Dear colleague,

A ternary liquid can be unstable against unmixing although each of its three binary liquids is stable at the same temperature. The test is a determinant of second derivatives of the Gibbs energy. I derive it twice, once from the energy of a small split and once from the relaxation of a disturbed composition, and then apply it to a model melt of the wiring metals aluminium and copper with lead.

## Conventions and result

Components 1, 2 and 3 are Pb, Al and Cu, with mole fractions $x_1+x_2+x_3=1$, all positive. Temperature $T$ and pressure are fixed. The molar Gibbs energy of mixing of a regular solution is

$$g=RT\sum_i x_i\ln x_i+W_{12}x_1x_2+W_{13}x_1x_3+W_{23}x_2x_3 .$$

The $W_{ij}=W_{ji}$ are molar energies independent of composition. A positive $W_{ij}$ raises the energy of mixing and a negative one lowers it. Terms linear in the $x_i$, which come from the pure liquids, have no second derivatives and are left out.

I take $x_1=1-x_2-x_3$ as the dependent fraction. Subscripts on $g$ denote derivatives with respect to $x_2$ and $x_3$. The result is

$$g_{22}=RT\left(\frac1{x_1}+\frac1{x_2}\right)-2W_{12},\qquad g_{33}=RT\left(\frac1{x_1}+\frac1{x_3}\right)-2W_{13},$$

$$g_{23}=\frac{RT}{x_1}+W_{23}-W_{12}-W_{13},$$

and the limit of stability, reached from the stable side, is $g_{22}g_{33}=g_{23}^2$. With the abbreviations

$$S=W_{12}x_1x_2+W_{13}x_1x_3+W_{23}x_2x_3,$$

$$K=2(W_{12}W_{13}+W_{12}W_{23}+W_{13}W_{23})-W_{12}^2-W_{13}^2-W_{23}^2,$$

the same limit reads $\Delta=0$, where

$$\Delta=1-\frac{2S}{RT}+\frac{K\,x_1x_2x_3}{(RT)^2}.$$

"Stable" means stable against small changes of composition throughout this letter.

## First derivation: the energy of a small split

**The split.** Take one mole of homogeneous liquid and divide it into two portions. A fraction $f$ gets the composition $x+(1-f)\epsilon v$, and the rest gets $x-f\epsilon v$. The average composition is then unchanged. Because mole fractions add up to one in each portion, $v_1=-v_2-v_3$, and the direction of the split is fixed by $v_2$ and $v_3$.

Expand $g$ in each portion to second order in $\epsilon$. The first-order terms cancel, since they carry the weights $f(1-f)$ and $-(1-f)f$. The second-order terms carry

$$f(1-f)^2+(1-f)f^2=f(1-f),$$

so the change of the Gibbs energy is

$$\delta G=\tfrac12 f(1-f)\,\epsilon^2Q+O(\epsilon^3),\qquad Q=g_{22}v_2^2+2g_{23}v_2v_3+g_{33}v_3^2 .$$

If $Q$ is positive in every direction, each sufficiently small split costs energy. If $Q$ is negative in some direction, a split along it lowers the energy and the homogeneous liquid is unstable.

**The sign of $Q$.** For $g_{22}>0$, completing the square gives

$$Q=g_{22}\left(v_2+\frac{g_{23}}{g_{22}}v_3\right)^2+\frac{g_{22}g_{33}-g_{23}^2}{g_{22}}\,v_3^2 .$$

Hence $Q$ is positive in every direction precisely when $g_{22}>0$ and

$$D=g_{22}g_{33}-g_{23}^2>0 .$$

The need for $g_{22}>0$ follows from the choice $v_3=0$. Now change the composition or temperature continuously, starting from a stable liquid. If $g_{22}$ were to reach zero, $D$ would there equal $-g_{23}^2$, which is not positive. So $D$ reaches zero no later than $g_{22}$ does, and $D=0$ marks the limit.

**The derivatives.** Since $\partial x_1/\partial x_2=\partial x_1/\partial x_3=-1$, the first derivative is

$$g_2=RT(\ln x_2-\ln x_1)+W_{12}(x_1-x_2)+(W_{23}-W_{13})x_3 .$$

Differentiate once more with respect to $x_2$. The logarithms give $RT(1/x_2+1/x_1)$ and the bracket $x_1-x_2$ gives $-2$, which is the stated $g_{22}$. Differentiate $g_2$ with respect to $x_3$ instead. The term $-\ln x_1$ gives $1/x_1$, the bracket gives $-1$, and the last term gives $W_{23}-W_{13}$, which is the stated $g_{23}$. Exchanging the labels 2 and 3 turns $g_{22}$ into $g_{33}$.

**The determinant.** Sort $D$ by powers of $RT$. The quadratic part is

$$(RT)^2\left[\left(\frac1{x_1}+\frac1{x_2}\right)\left(\frac1{x_1}+\frac1{x_3}\right)-\frac1{x_1^2}\right]=(RT)^2\,\frac{x_1+x_2+x_3}{x_1x_2x_3}=\frac{(RT)^2}{x_1x_2x_3}.$$

In the linear part, the terms $W_{12}/x_1$ and $W_{13}/x_1$ from the product $g_{22}g_{33}$ cancel against those from $g_{23}^2$. What remains is

$$-2RT\left(\frac{W_{12}}{x_3}+\frac{W_{13}}{x_2}+\frac{W_{23}}{x_1}\right)=-\frac{2RT\,S}{x_1x_2x_3}.$$

The part without $RT$ is $4W_{12}W_{13}-(W_{23}-W_{12}-W_{13})^2$, which expands to $K$. Together,

$$D=\frac{(RT)^2}{x_1x_2x_3}\,\Delta .$$

The prefactor is positive, so $D$ and $\Delta$ have the same sign and the same zeros. The form of $\Delta$ is unchanged by any relabelling of the components. The choice of Pb as the dependent component therefore has no influence on the limit.

## Second derivation: relaxation in a mean field

This route starts from atoms on sites and does not use the function $g$.

**Site energies.** Let each site hold one atom and have $z$ neighbours. Let $u_{ij}$ be the energy of a neighbour pair $ij$, per mole of pairs. If the neighbours are occupied at random with the average composition, placing an atom $i$ on a site costs

$$e_i=z\sum_j u_{ij}x_j .$$

Define $W_{ij}=z\left[u_{ij}-\tfrac12(u_{ii}+u_{jj})\right]$, which makes $W_{ii}=0$. Then

$$e_i=\sum_jW_{ij}x_j+\tfrac12zu_{ii}+\tfrac12z\sum_ju_{jj}x_j .$$

The second term is a constant of the species. The third is the same for all species.

**Occupation and relaxation.** Let the sites exchange atoms with a reservoir that has fixed molar potentials $m_i$. In a given mean field, Boltzmann's distribution prescribes the occupation

$$x_i^*=\frac{\exp[(m_i-e_i)/RT]}{\sum_k\exp[(m_k-e_k)/RT]} .$$

The constants of the species can be absorbed in $m_i$, and the common term cancels between numerator and denominator. Let the actual composition relax towards the prescribed one with a time constant $\tau$:

$$\tau\,\frac{dx_i}{dt}=x_i^*(x)-x_i .$$

A liquid at rest satisfies $x_i^*=x_i$, and the potentials $m_i$ are chosen so that this holds at the composition of interest.

**Small disturbances.** Differentiating the Boltzmann distribution gives

$$\delta x_i^*=-\frac1{RT}\sum_kC_{ik}\,\delta e_k,\qquad C_{ik}=x_i\delta_{ik}-x_ix_k .$$

Each row of $C$ sums to zero, so the common part of $\delta e_k$ drops out again and $\delta e$ may be replaced by $W\delta x$. Here $W$ is the symmetric matrix of the $W_{ij}$ with zero diagonal. The disturbance then obeys

$$\tau\,\frac{d\,\delta x}{dt}=-J\,\delta x,\qquad J=I+\frac{CW}{RT}.$$

It decays if the relevant eigenvalues of $J$ are positive, and it grows if one of them is negative. These eigenvalues are real, because $CW$ has the same eigenvalues as the symmetric matrix $C^{1/2}WC^{1/2}$. The root exists since $C$ is a covariance matrix and has no negative eigenvalue.

**Which eigenvalues count.** Every column of $C$ also sums to zero. The sum of the components of $J\,\delta x$ therefore equals the sum of the components of $\delta x$. One eigenvalue of $J$ is thus 1, and it belongs to a change of the total occupation, which one atom per site forbids. The two others, $\lambda_a$ and $\lambda_b$, govern the allowed disturbances with $\sum_i\delta x_i=0$. They satisfy

$$\lambda_a\lambda_b=\det J,\qquad \lambda_a+\lambda_b=\operatorname{tr}J-1 .$$

**The trace.** The diagonal of $W$ vanishes, so

$$\operatorname{tr}(CW)=-\sum_{i,k}x_ix_kW_{ki}=-2S,\qquad \lambda_a+\lambda_b=2-\frac{2S}{RT}.$$

**The determinant.** For a three-by-three matrix,

$$\det J=1+\frac{\operatorname{tr}(CW)}{RT}+\frac{\operatorname{tr}\,\operatorname{adj}(CW)}{(RT)^2}+\frac{\det(CW)}{(RT)^3},$$

where adj denotes the adjugate, the transposed matrix of cofactors. The last term vanishes because $\det C=0$. For the third term use $\operatorname{adj}(CW)=\operatorname{adj}(W)\operatorname{adj}(C)$.

Since the rows and columns of $C$ sum to zero, all its cofactors are equal. One of them is

$$x_1(1-x_1)\,x_2(1-x_2)-x_1^2x_2^2=x_1x_2(1-x_1-x_2)=x_1x_2x_3 .$$

The third term is therefore $x_1x_2x_3/(RT)^2$ times the sum of all cofactors of $W$. The diagonal cofactors are $-W_{23}^2$, $-W_{13}^2$ and $-W_{12}^2$. The off-diagonal ones are $W_{13}W_{23}$, $W_{12}W_{23}$ and $W_{12}W_{13}$, each occurring twice. Their sum is $K$. Hence

$$\lambda_a\lambda_b=\det J=1-\frac{2S}{RT}+\frac{K\,x_1x_2x_3}{(RT)^2}=\Delta .$$

Both eigenvalues are positive precisely when $\Delta>0$ and $S<RT$. When a stable liquid loses stability, the first eigenvalue to reach zero makes $\Delta$ vanish. This is the limit found before, since $D=(RT)^2\Delta/(x_1x_2x_3)$.

## What each route assumes

**The split** assumes that

- each portion has a smooth molar Gibbs energy $g(x_2,x_3)$ at the common temperature and pressure;
- the energy of two portions is the sum of their own energies, with no term for the interface or for gradients;
- the entropy of mixing is ideal and the $W_{ij}$ do not depend on composition.

The first two premises lead to $D=0$ for any smooth $g$. The third supplies the regular-solution derivatives. No mechanism or rate of unmixing enters.

**The relaxation** assumes that

- one atom occupies each site, and its neighbours are random with the average composition;
- the pair energies do not depend on composition;
- the composition is uniform and relaxes towards the Boltzmann occupation with one time constant, at fixed reservoir potentials.

The value of $\tau$ sets the speed and leaves the signs of the eigenvalues unchanged. This route does not need a Gibbs energy, but it needs a lattice and a law of motion.

The secondary conditions also agree. Let $\tilde C$ be the block of $C$ that belongs to components 2 and 3, and let $H$ be the matrix of $g_{22}$, $g_{23}$ and $g_{33}$. The product $\tilde CH/RT$ has the trace $2-2S/RT$ and the determinant $\Delta$, hence the eigenvalues $\lambda_a$ and $\lambda_b$. As $\tilde C$ is positive definite, they are both positive precisely when $H$ is positive definite.

## A closed island with three stable binaries

**Why it is closed.** On the edge $x_3=0$ the determinant reduces to $\Delta=1-2W_{12}x_1x_2/RT$. Because $x_1x_2\le\tfrac14$, it is positive along the whole edge when $W_{12}<2RT$. This is also the condition for the binary liquid to be stable at every composition. The other edges follow by relabelling.

Let all three $W_{ij}$ be below $2RT$. Then, inside the triangle,

$$S<2RT(x_1x_2+x_1x_3+x_2x_3)\le\tfrac23RT,$$

so the condition $S<RT$ is met and the sign of $\Delta$ decides. As $\Delta$ is continuous and positive on all edges, it is positive in a strip along them. Any unstable region lies inside that strip and does not touch a binary.

**When it exists.** Take the symmetric case $W_{12}=W_{13}=\alpha<2RT$ and $W_{23}=V<2RT$. Write $u=x_2+x_3$ for the joint fraction of Al and Cu. On the line $x_2=x_3=u/2$ the determinant factorises:

$$\Delta=\left(1-\frac{Vu}{2RT}\right)\left(1-\frac{(4\alpha-V)\,u(1-u)}{2RT}\right).$$

The first factor is positive. The second becomes negative around $u=\tfrac12$ when $4\alpha-V>8RT$, that is, when

$$V<4\alpha-8RT .$$

The right-hand side is negative because $\alpha<2RT$. In this symmetric family an island on the line thus requires a sufficiently negative $V$.

Away from the line, keep $u$ fixed and vary $p=x_2x_3$ from 0 to $u^2/4$:

$$\Delta=1-\frac{2\alpha u(1-u)}{RT}+\frac{Vp}{RT}\left[\frac{(4\alpha-V)(1-u)}{RT}-2\right].$$

This is linear in $p$ and positive at $p=0$. If it is positive on the line, it is positive for the whole slice. If it is negative on the line, it is negative in one interval around the line. The unstable compositions therefore form a single island.

The cause can be read from the energy on the line. There $S=\alpha u(1-u)+Vu^2/4$, and with $u^2=u-u(1-u)$ this becomes

$$S=\left(\alpha-\frac V4\right)u(1-u)+\frac{Vu}4 .$$

The last term has no curvature. Along the line, lead and the equimolar Al–Cu mixture behave as a binary with the effective parameter $\alpha-V/4$. Attraction between Al and Cu thus acts as repulsion of Pb from the pair.

**Numbers for the model melt.** Take $T$ = 1400 K. The assumed parameters are 15 kJ/mol for both Pb–Al and Pb–Cu ($\alpha$) and −60 kJ/mol for Al–Cu ($V$). They describe a model, and the results below are the model's.

The binary bound $2RT$ is 23.3 kJ/mol, so all three binaries are stable. The island needs $V$ below −33.1 kJ/mol, which the assumed value satisfies.

| Pb | Al | Cu | $\Delta$ |
|---|---|---|---|
| 0.5 | 0.5 | 0 | 0.356 |
| 0.5 | 0 | 0.5 | 0.356 |
| 0 | 0.5 | 0.5 | 3.58 |
| 0.5 | 0.25 | 0.25 | −0.661 |

The last row is unstable, although there $g_{22}=g_{33}$ = 3.42 $RT$ is positive. The cross term does it, with $g_{23}$ = −5.73 $RT$. Checking the two diagonal derivatives alone would miss the instability.

On the line of equal Al and Cu, setting the second factor to zero gives

$$u_\pm=\frac12\left(1\pm\sqrt{1-\frac{8RT}{4\alpha-V}}\right).$$

The liquid is unstable for lead fractions between 0.263 and 0.737. At a lead fraction of 0.5, the slice formula places the limits at aluminium fractions of 0.0484 and 0.452, with copper making up the rest.

For a sense of the driving energy, split the liquid of the last row into equal halves whose lead fractions differ by $\eta$ = 0.1, with Al and Cu equal in each half. To leading order the first derivation gives

$$\delta G=\frac{\eta^2}{16}\,(8RT-4\alpha+V),$$

which is −16.8 J/mol.

If $\alpha$ and $V$ are also assumed independent of temperature, the Pb–Al and Pb–Cu binaries are stable above $\alpha/2R$ = 902 K. The island vanishes at $(4\alpha-V)/8R$ = 1800 K. Between these two temperatures the model melt has three stable binaries and a closed unstable island in the ternary.

The temperature of the stability limit is plotted against the lead fraction, for the ternary with equal Al and Cu and for the binaries Pb–Al and Pb–Cu, with $\alpha$ = 15 kJ/mol and $V$ = −60 kJ/mol held fixed. Each liquid is unstable below its curve. The horizontal line at 1400 K passes above the binary curve but cuts the ternary one at lead fractions of 0.263 and 0.737.

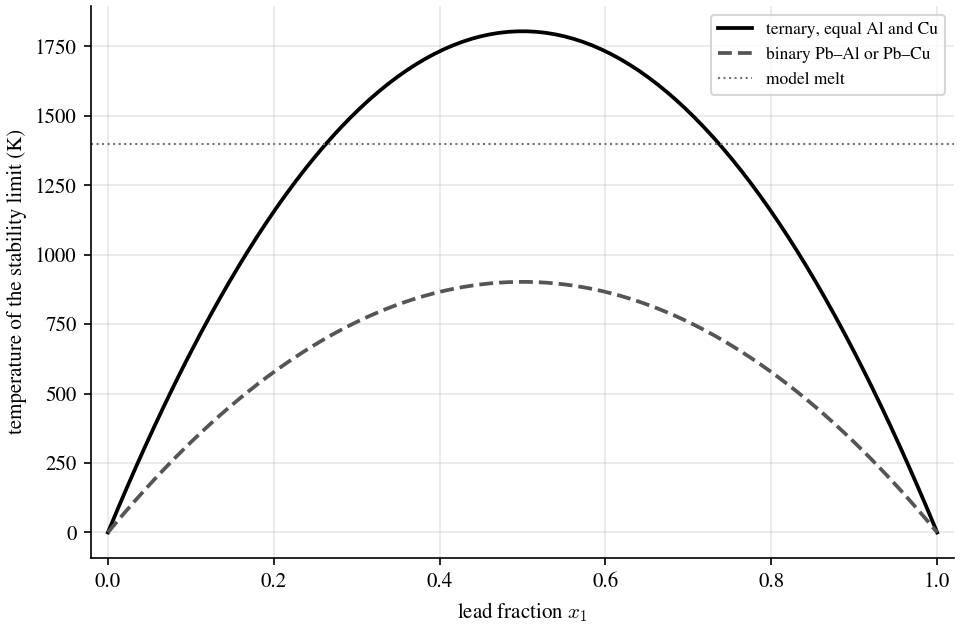

